# Coupling constant and moment sum rule: the flat density of states

The Fermi-surface coupling constant $\lambda$ equals the electron mass enhancement if the density of states is constant in energy. This page derives the first correction for a density of states that varies, and evaluates it for a model of niobium wiring.

## Conventions and sum rule

The crystal is harmonic, with one atom of mass $M$ per primitive cell. Energies $\varepsilon$ are measured from the Fermi level, and $N(\varepsilon)$ is the density of states per spin and cell, with $N_F=N(0)$. Bloch states are normalised over one cell. The coupling to phonon branch $\nu$ is

$$g_\nu=\sqrt{\frac{\hbar}{2M\omega_\nu}}\;\mathbf e_\nu\cdot\mathbf I ,$$

where $\mathbf I$ is the matrix element of the potential's derivative with respect to one atom's displacement. Double brackets average over pairs of states on the Fermi surface. Define

$$\alpha^2F(\omega)=\frac{N_F}{\hbar}\Big\langle\Big\langle\sum_\nu|g_\nu|^2\,\delta(\omega-\omega_\nu)\Big\rangle\Big\rangle,\qquad \lambda=2\int_0^\infty\frac{\alpha^2F}{\omega}\,d\omega .$$

In the first moment, the factor $\omega$ cancels the $1/\omega_\nu$ in $|g_\nu|^2$. Completeness of the three eigenvectors, $\sum_\nu|\mathbf e_\nu\cdot\mathbf I|^2=|\mathbf I|^2$, then gives

$$\int_0^\infty\omega\,\alpha^2F\,d\omega=\frac{\eta}{2M},\qquad \eta=N_F\langle I^2\rangle .$$

With $\langle\omega^2\rangle=\int\omega\,\alpha^2F\,d\omega\big/\int(\alpha^2F/\omega)\,d\omega$ it follows that $\lambda=\eta/(M\langle\omega^2\rangle)$. Here $\eta$ is the Hopfield parameter.

## Where the assumption enters

The mass enhancement is $\lambda_m=-\partial\,\mathrm{Re}\,\Sigma/\partial E$ at $E=0$, averaged over the Fermi surface. At zero temperature and to second order in $g$, an empty intermediate state contributes $|g_\nu|^2/(E-\varepsilon-\hbar\omega_\nu)$ to $\Sigma$, and a filled one $|g_\nu|^2/(E-\varepsilon+\hbar\omega_\nu)$. Differentiating both at $E=0$ gives

$$\lambda_m=\int_{-\infty}^{\infty}d\varepsilon\,N(\varepsilon)\Big\langle\Big\langle\sum_\nu\frac{|g_\nu|^2}{(|\varepsilon|+\hbar\omega_\nu)^2}\Big\rangle\Big\rangle .$$

This form takes the distribution of couplings and frequencies to be the same for intermediate states at every $\varepsilon$. That premise is kept throughout.

Now set $N(\varepsilon)=N_F$. Each half of the energy integral gives $1/\hbar\omega_\nu$, so $\lambda_m=2N_F\langle\langle\sum_\nu|g_\nu|^2/\hbar\omega_\nu\rangle\rangle=\lambda$. This is the step that needs a flat density of states.

## First correction

Let $n(\varepsilon)=[N(\varepsilon)+N(-\varepsilon)]/(2N_F)$. A slope of $N$ at the Fermi level cancels in $n$. For bounded $N$, smooth at the Fermi level, $n-1$ starts at order $\varepsilon^2$, so the following integral converges:

$$\frac1W=\int_0^\infty\frac{1-n(\varepsilon)}{\varepsilon^2}\,d\varepsilon .$$

For small phonon energies, $\int_0^\infty n\,d\varepsilon/(\varepsilon+\hbar\omega)^2$ tends to $1/\hbar\omega-1/W$. Inserting this gives

$$\boxed{\lambda_m\simeq\lambda-\frac{2\hbar}{W}\int_0^\infty\alpha^2F\,d\omega=\frac{\eta}{M\langle\omega^2\rangle}\left(1-\frac{\hbar\bar\omega}{W}\right)},\qquad \bar\omega=\frac{\int\alpha^2F\,d\omega}{\int(\alpha^2F/\omega)\,d\omega}.$$

Two consequences follow:

- The first-moment sum rule is untouched, but $\eta/M$ and $\langle\omega^2\rangle$ no longer fix the mass enhancement. The zeroth moment of $\alpha^2F$ is needed too.
- At fixed force constants and fixed $\mathbf I$, frequencies scale as $M^{-1/2}$. Then $\lambda$ does not depend on $M$, while the relative correction scales as $M^{-1/2}$.

## Size in a niobium model

Treat a niobium line as a bulk bcc crystal with $M=92.906$ amu and an assumed $\eta=7$ eV/Å². Two more ingredients are assumed:

- **Phonons:** $\alpha^2F\propto\omega^2$ up to a cutoff $\hbar\omega_D=25$ meV, and zero above it.
- **Electrons:** a density-of-states peak centred on the Fermi level, $N(\varepsilon)=N_F\Gamma^2/(\varepsilon^2+\Gamma^2)$, with half-width $\Gamma=0.5$ eV.

The spectrum gives $\langle\omega^2\rangle=\omega_D^2/2$ and $\bar\omega=2\omega_D/3$. For the peak, $(1-n)/\varepsilon^2=1/(\varepsilon^2+\Gamma^2)$, hence $W=2\Gamma/\pi$. Therefore

$$\lambda=\frac{2\eta}{M\omega_D^2},\qquad \frac{\hbar\bar\omega}{W}=\frac{\pi\hbar\omega_D}{3\Gamma}.$$

To check the expansion, the energy integral can be done in closed form. With $x=\hbar\omega/\Gamma$, each frequency's contribution to $\lambda$ is multiplied by

$$r(x)=\frac{1-\pi x/2}{1+x^2}+\frac{2x^2(\pi x/2-\ln x)}{(1+x^2)^2},$$

and the spectrum average is $\lambda_m/\lambda=2\int_0^1 s\,r(s\hbar\omega_D/\Gamma)\,ds$.

| Density of states | Mass enhancement | Reduction |
|---|---|---|
| flat | 1.01 | none |
| peak, first correction | 0.955 | 5.24 % |
| peak, full integral | 0.962 | 4.53 % |

Here $\hbar\bar\omega=16.7$ meV and $W=318$ meV. The first correction has the right sign and slightly overstates the reduction. These values belong to the model, since they rest on the assumed $\eta$, cutoff and peak width.

The plot below shows $\lambda_m/\lambda$ against the half-width $\Gamma$ of the peak, with the phonon cutoff held at $\hbar\omega_D=25$ meV. Both curves approach the flat-density value as the peak broadens. For narrow peaks the first correction falls well below the full integral and so exaggerates the reduction.

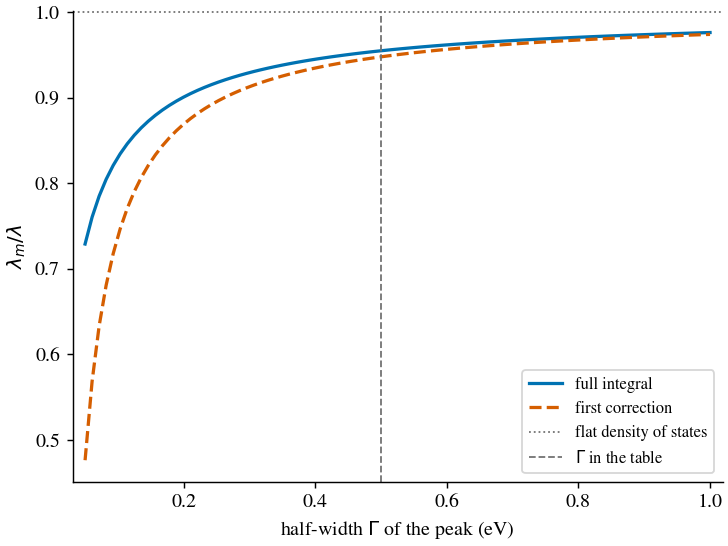

